\section*{Field partition and tunnelling regimes in a two-layer stack}

\subsection*{Premises and conventions}

Layer 1 and layer 2 lie between two plane metal electrodes and touch each other. Layer $i$ has thickness $d_i$, relative permittivity $\varepsilon_i$ and effective electron mass $m_i$. The electrodes have equal work functions, and no voltage drops inside them. Neither the layers nor their interface hold charge, and image forces are left out.

The barrier $\phi_i$ is the energy from the common Fermi level at zero bias to the conduction-band edge of layer $i$, with $\phi_1>\phi_2>0$. The elementary charge is $q>0$. The symbols $V>0$, $F_1>0$ and $F_2>0$ denote magnitudes of the bias and of the fields in either polarity. In \emph{forward} polarity electrons enter through layer 1, in \emph{reverse} polarity through layer 2.

Energies are measured from the Fermi level of the injecting electrode. The electron considered has energy zero and moves along the layer normal. At a point where the band edge lies at $U>0$ the electron is in a forbidden region. Its transmission factor is taken in WKB form with unit prefactor,
\begin{equation}
T=e^{-S},\qquad S=\frac{2}{\hbar}\int\sqrt{2m\,U_+}\;dx,\qquad U_+=\max(U,0). \label{wkb}
\end{equation}
If an allowed segment separates two forbidden ones, their factors are multiplied and repeated reflection between them is left out.

\subsection*{Result}

The fields and the voltage shares of the layers are
\begin{equation}
F_1=\frac{V}{d_1+d_2\varepsilon_1/\varepsilon_2},\qquad F_2=\frac{\varepsilon_1}{\varepsilon_2}F_1,\qquad
a=\frac{F_1d_1}{V},\qquad b=\frac{F_2d_2}{V}=1-a. \label{fields}
\end{equation}
In forward polarity three voltages separate four regimes:
\begin{equation}
V_A=\frac{\phi_2}{q},\qquad V_B=\frac{\phi_2}{qa},\qquad V_C=\frac{\phi_1}{qa},\qquad V_A<V_B<V_C. \label{fwdb}
\end{equation}
\begin{itemize}
\item Regime I, $V<V_A$: direct tunnelling through both layers.
\item Regime II, $V_A<V<V_B$: mixed tunnelling, through all of layer 1 and a triangular barrier in layer 2.
\item Regime III, $V_B<V<V_C$: direct tunnelling through layer 1 alone.
\item Regime IV, $V>V_C$: Fowler--Nordheim tunnelling through a triangular barrier in layer 1.
\end{itemize}
Layer 2 thus drops out of the exponent when $qF_1d_1$ reaches $\phi_2$. In reverse polarity layer 1 drops out at $V_R=\phi_1/(qb)$, and the exponents of the two polarities can differ. The problems below prove these statements in turn.

\subsection*{Problem 1. Field partition}

Show that the fields are those of (\ref{fields}), and express $a$ and $b$ through thicknesses and permittivities.

\textbf{Solution.} Without charge in the layers, Gauss's law makes the displacement uniform in each of them. Without charge at the interface, its normal component is continuous there. With the voltage sum this gives two linear equations,
\begin{equation}
\varepsilon_1F_1=\varepsilon_2F_2,\qquad F_1d_1+F_2d_2=V.
\end{equation}
Substituting $F_2=\varepsilon_1F_1/\varepsilon_2$ into the second equation gives $F_1(d_1+d_2\varepsilon_1/\varepsilon_2)=V$, which is (\ref{fields}). Multiplication by the thicknesses yields
\begin{equation}
a=\frac{\varepsilon_2d_1}{\varepsilon_2d_1+\varepsilon_1d_2},\qquad
b=\frac{\varepsilon_1d_2}{\varepsilon_2d_1+\varepsilon_1d_2}. \label{shares}
\end{equation}
Both shares lie between 0 and 1 and do not depend on $V$. Reversing the bias reverses both field directions and leaves the magnitudes unchanged.

\subsection*{Problem 2. Exponent of one layer}

The band edge of a layer falls linearly from $u$ at the entry to $w=u-qFd$ at the exit. Show that the layer contributes
\begin{equation}
S=\frac{A}{F}\left(u_+^{3/2}-w_+^{3/2}\right),\qquad A=\frac{4\sqrt{2m}}{3\hbar q}, \label{one}
\end{equation}
and find its limit for $F\to0$ at $u>0$.

\textbf{Solution.} At a distance $x$ from the entry the band edge is $U=u-qFx$. Taking $U$ as the variable of integration, with $dx=-dU/(qF)$, turns (\ref{wkb}) into
\begin{equation}
S=\frac{2\sqrt{2m}}{\hbar qF}\int_w^u\sqrt{U_+}\;dU
=\frac{2\sqrt{2m}}{\hbar qF}\cdot\frac23\left(u_+^{3/2}-w_+^{3/2}\right).
\end{equation}
This is (\ref{one}). It covers three cases. For $w>0$ the barrier is a trapezoid. For $u>0\ge w$ it is a triangle, and $S=Au^{3/2}/F$. For $u\le0$ the layer contributes nothing.

For $F\to0$ the interval of integration has width $qFd$ and the integrand tends to $\sqrt u$. The integral therefore tends to $qFd\sqrt u$ to leading order, and
\begin{equation}
S\to\frac{2d}{\hbar}\sqrt{2mu}. \label{flat}
\end{equation}

\subsection*{Problem 3. Forward exponent of the stack}

Let $A_i$ be the constant $A$ of (\ref{one}) with mass $m_i$. Show that
\begin{equation}
S_f=\frac{A_1}{F_1}\left[\phi_1^{3/2}-(\phi_1-qaV)_+^{3/2}\right]
+\frac{A_2}{F_2}\left[(\phi_2-qaV)_+^{3/2}-(\phi_2-qV)_+^{3/2}\right], \label{sf}
\end{equation}
and that the forbidden region has no gap.

\textbf{Solution.} The band edge of layer 1 starts at $\phi_1$ and ends at $\phi_1-qF_1d_1=\phi_1-qaV$. At the interface it steps down by $\phi_1-\phi_2$, so layer 2 starts at $\phi_2-qaV$. Across layer 2 it falls by a further $qbV$ and ends at $\phi_2-q(a+b)V=\phi_2-qV$.

The integral in (\ref{wkb}) is the sum of its parts over the two layers, so the WKB exponents add. Inserting the entry and exit values into (\ref{one}) gives (\ref{sf}).

The band edge falls within each layer and steps down at the interface. Once it has passed below zero it stays there, so the forbidden region is one connected segment that begins at the injecting electrode.

\subsection*{Problem 4. Forward regimes}

Derive the boundaries (\ref{fwdb}) and the exponent in each regime. Find the length $\ell_f$ of the forbidden path, and show how the boundaries appear in the derivatives of $S_f$.

\textbf{Solution.} Three band-edge values in (\ref{sf}) can change sign. The exit of layer 2 reaches zero at $qV=\phi_2$, the entry of layer 2 at $qaV=\phi_2$, and the exit of layer 1 at $qaV=\phi_1$. These are $V_A$, $V_B$ and $V_C$. Their order follows from $0<a<1$ and $\phi_2<\phi_1$. With (\ref{shares}) the second boundary reads
\begin{equation}
V_B=\frac{\phi_2}{q}\left(1+\frac{\varepsilon_1d_2}{\varepsilon_2d_1}\right). \label{vb}
\end{equation}

In regime I all terms of (\ref{sf}) are present. In the other regimes the vanishing terms leave
\begin{equation}
\begin{aligned}
\text{II:}\quad S_f&=\frac{A_1}{F_1}\left[\phi_1^{3/2}-(\phi_1-qaV)^{3/2}\right]+\frac{A_2}{F_2}(\phi_2-qaV)^{3/2},\\
\text{III:}\quad S_f&=\frac{A_1}{F_1}\left[\phi_1^{3/2}-(\phi_1-qaV)^{3/2}\right],\\
\text{IV:}\quad S_f&=\frac{A_1}{F_1}\,\phi_1^{3/2}.
\end{aligned} \label{cases}
\end{equation}
In regimes III and IV the mass and barrier of layer 2 no longer enter. Its thickness and permittivity still act through $F_1$.

The forbidden path in a layer is the smaller of the layer thickness and the distance over which the band edge falls from its entry value to zero. Hence
\begin{equation}
\ell_f=\min\left(d_1,\frac{\phi_1}{qF_1}\right)+\min\left(d_2,\frac{(\phi_2-qaV)_+}{qF_2}\right). \label{lf}
\end{equation}
This length is $d_1+d_2$ in regime I, shrinks to $d_1$ across regime II, stays at $d_1$ in regime III, and equals $\phi_1/(qF_1)$ in regime IV. The bias thus sets the tunnelling thickness.

At each boundary one term of the form $y^{3/2}$ vanishes, where $y$ is linear in $V$. Its first derivative is proportional to $y^{1/2}$ and tends to zero, while its second derivative is proportional to $y^{-1/2}$ and diverges. The boundaries are distinct, so the other terms are smooth there. Therefore $S_f$ and $dS_f/dV$ are continuous at all three boundaries. As a boundary is approached from below, $d^2S_f/dV^2$ tends to $+\infty$ at $V_B$, where the term has a positive sign, and to $-\infty$ at $V_A$ and $V_C$, where it has a negative sign.

\subsection*{Problem 5. Reverse regimes}

Find the exponent $S_r$ for injection through layer 2 and its boundaries. Show that reverse polarity has no regime of direct tunnelling through layer 2 alone.

\textbf{Solution.} Layer 2 now starts at $\phi_2$ and ends at $\phi_2-qbV$. The interface raises the band edge by $\phi_1-\phi_2$, so layer 1 starts at $\phi_1-qbV$ and ends at $\phi_1-qV$. By (\ref{one}),
\begin{equation}
S_r=\frac{A_2}{F_2}\left[\phi_2^{3/2}-(\phi_2-qbV)_+^{3/2}\right]
+\frac{A_1}{F_1}\left[(\phi_1-qbV)_+^{3/2}-(\phi_1-qV)_+^{3/2}\right]. \label{sr}
\end{equation}
The sign changes occur at
\begin{equation}
V_P=\frac{\phi_2}{qb},\qquad V_Q=\frac{\phi_1}{q},\qquad V_R=\frac{\phi_1}{qb}. \label{revb}
\end{equation}
Above $V_P$ the barrier in layer 2 is a triangle, above $V_Q$ the barrier in layer 1 ends inside that layer, and above $V_R$ layer 1 has dropped out. Both $V_P$ and $V_Q$ are smaller than $V_R$. Their mutual order depends on the shares: $V_P<V_Q$ holds if and only if $b>\phi_2/\phi_1$.

Below both $V_P$ and $V_Q$ the electron tunnels directly through both layers. From the smaller of the two up to $V_R$ the tunnelling is mixed. Above $V_R$ it is Fowler--Nordheim tunnelling in layer 2. Direct tunnelling through layer 2 alone would need $V>V_R$ and $V<V_P$ together, which $V_P<V_R$ excludes.

For $V_P<V<V_R$ the end of layer 2 is allowed while the start of layer 1 is forbidden. The forbidden region then has two segments, and the premise on repeated reflection is used. The forbidden path is
\begin{equation}
\ell_r=\min\left(d_2,\frac{\phi_2}{qF_2}\right)+\min\left(d_1,\frac{(\phi_1-qbV)_+}{qF_1}\right). \label{lr}
\end{equation}
The voltages at which the layer entered second drops out have the ratio
\begin{equation}
\frac{V_R}{V_B}=\frac{\phi_1a}{\phi_2b}=\frac{\phi_1\varepsilon_2d_1}{\phi_2\varepsilon_1d_2}. \label{cut}
\end{equation}

\subsection*{Problem 6. Polarity asymmetry}

Compare $S_r$ and $S_f$ for $V\to0$ and for $V$ above both $V_C$ and $V_R$.

\textbf{Solution.} At zero bias (\ref{flat}) gives the same sum for both polarities. A small bias lowers the band edge in layer $i$ by $\delta_i(x)$. Since $\sqrt{2m_i(\phi_i-\delta_i)}=\sqrt{2m_i\phi_i}-s_i\delta_i+O(\delta_i^2)$ with $s_i=\sqrt{m_i/(2\phi_i)}$, the exponent changes to first order by $-(2/\hbar)\sum_i s_i\int\delta_i\,dx$.

The mean lowering is $qaV/2$ in layer 1 and $q(a+b/2)V$ in layer 2 for forward polarity. For reverse polarity it is $q(b+a/2)V$ in layer 1 and $qbV/2$ in layer 2. The difference is
\begin{equation}
S_r-S_f=\frac{2qV}{\hbar}\left(a\,d_2s_2-b\,d_1s_1\right)+O(V^2),
\end{equation}
and with (\ref{shares})
\begin{equation}
S_r-S_f=\frac{2qV}{\hbar}\,\frac{d_1d_2}{\varepsilon_2d_1+\varepsilon_1d_2}
\left(\varepsilon_2\sqrt{\frac{m_2}{2\phi_2}}-\varepsilon_1\sqrt{\frac{m_1}{2\phi_1}}\right)+O(V^2). \label{low}
\end{equation}
The thicknesses set the size of this first-order term but not its sign. Forward injection has the smaller exponent at low bias if
\begin{equation}
\rho_0=\frac{\varepsilon_2}{\varepsilon_1}\sqrt{\frac{m_2\phi_1}{m_1\phi_2}}>1.
\end{equation}

Above both $V_C$ and $V_R$ each polarity has one triangular barrier, $S_f=A_1\phi_1^{3/2}/F_1$ and $S_r=A_2\phi_2^{3/2}/F_2$. With $F_1/F_2=\varepsilon_2/\varepsilon_1$,
\begin{equation}
\frac{S_r}{S_f}=\rho_\infty=\frac{\varepsilon_2}{\varepsilon_1}\sqrt{\frac{m_2}{m_1}}\left(\frac{\phi_2}{\phi_1}\right)^{3/2}
=\rho_0\left(\frac{\phi_2}{\phi_1}\right)^2. \label{high}
\end{equation}
This ratio depends on neither the bias nor the thicknesses. If $1<\rho_0<(\phi_1/\phi_2)^2$, then $S_r-S_f$ is positive at low bias and negative at high bias. By continuity the two exponents are then equal at some voltage between.

\subsection*{Problem 7. A SiO$_2$/ZrO$_2$ variable-thickness tunnel barrier}

In a model barrier layer 1 stands for SiO$_2$ and layer 2 for ZrO$_2$. All its parameters are assumed: $d_1=3$ nm, $d_2=6$ nm, $\varepsilon_1=4$, $\varepsilon_2=24$, $\phi_1=3.2$ eV, $\phi_2=1.6$ eV, $m_1=0.5\,m_e$ and $m_2=0.3\,m_e$, where $m_e$ is the free-electron mass. Find the regime boundaries, and the exponents at 1, 2, 3 and 5 V. Compare the stack with a single layer of the model SiO$_2$ that has the same capacitance per area.

\textbf{Solution.} \emph{Boundaries.} Equation (\ref{shares}) gives $a=0.750$ and $b=0.250$. The forward boundaries are $V_A=1.60$ V, $V_B=2.13$ V and $V_C=4.27$ V. The reverse boundaries are $V_Q=3.20$ V, $V_P=6.40$ V and $V_R=12.8$ V. The ratio (\ref{cut}) is 6. The four chosen voltages fall into the forward regimes I, II, III and IV in this order.

\emph{Single layer.} Equal capacitance per area requires the thickness
\begin{equation}
d_e=d_1+\frac{\varepsilon_1}{\varepsilon_2}d_2,
\end{equation}
here 4 nm. Its field $V/d_e$ equals $F_1$ of the stack at the same bias. By (\ref{one}) its exponent is
\begin{equation}
S_s=\frac{A_1}{F_1}\left[\phi_1^{3/2}-(\phi_1-qV)_+^{3/2}\right]. \label{ss}
\end{equation}

\emph{Values.} Equations (\ref{sf}), (\ref{lf}), (\ref{sr}), (\ref{lr}) and (\ref{ss}) give the following table.

\begin{center}
\begin{tabular}{ccccccc}
$V$ (V) & forward regime & $\ell_f$ (nm) & $S_f$ & $\ell_r$ (nm) & $S_r$ & $S_s$\\
\hline
1 & I & 9.00 & 65.1 & 9.00 & 75.7 & 47.6\\
2 & II & 4.20 & 35.3 & 9.00 & 69.2 & 42.6\\
3 & III & 3.00 & 30.9 & 9.00 & 61.2 & 36.3\\
5 & IV & 2.56 & 22.1 & 7.56 & 43.1 & 22.1
\end{tabular}
\end{center}

\emph{Polarity.} At all four voltages $S_f<S_r$, so injection through the SiO$_2$ side has the larger transmission factor. At 5 V the two factors differ by 9.1 decades. All four voltages lie below $V_P$, so no allowed segment separates two forbidden ones in the table. The limits of Problem 6 are $\rho_0=6.57$ and $\rho_\infty=1.64$. Both exceed 1, so forward injection has the smaller exponent in the low-bias and in the high-bias limit.

\emph{Stack against single layer.} For $V\to0$, (\ref{flat}) gives
\begin{equation}
S_f-S_s\to\frac{2d_2}{\hbar}\left(\sqrt{2m_2\phi_2}-\frac{\varepsilon_1}{\varepsilon_2}\sqrt{2m_1\phi_1}\right), \label{zero}
\end{equation}
which is 29.6 for the model. The stack therefore transmits less than the single layer near zero bias. In regime III, (\ref{cases}) and (\ref{ss}) give
\begin{equation}
S_s-S_f=\frac{A_1}{F_1}\left[(\phi_1-qaV)^{3/2}-(\phi_1-qV)_+^{3/2}\right]>0,
\end{equation}
because $a<1$. There the stack transmits more at the same bias and the same SiO$_2$ field. The two exponents are equal at 1.71 V, inside the mixed regime II. In regime IV $qV>qaV>\phi_1$, both barriers are the same triangle, and $S_f=S_s$.

The forward exponent starts well above that of the single layer, falls below it at 1.71 V and joins it again at $V_C$, while the reverse exponent remains above both. The figure plots $S_f$, $S_r$ and $S_s$ against the bias for $d_1=3$ nm and $d_2=6$ nm, with the permittivities, barriers and masses of the model also held fixed. Vertical lines mark the forward boundaries $V_A$, $V_B$ and $V_C$.

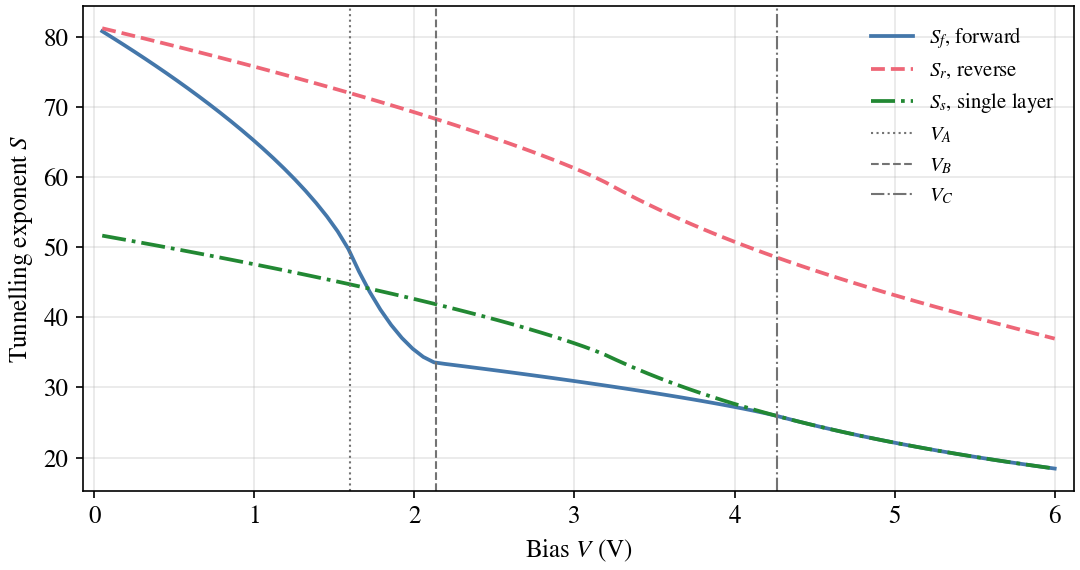

The model barrier thus has a longer forbidden path than its single-layer equivalent at low bias and a shorter one in regime III. This change of tunnelling thickness occurs in forward polarity between $V_A$ and $V_B$, where the barrier of the ZrO$_2$ layer is pulled below the injecting Fermi level.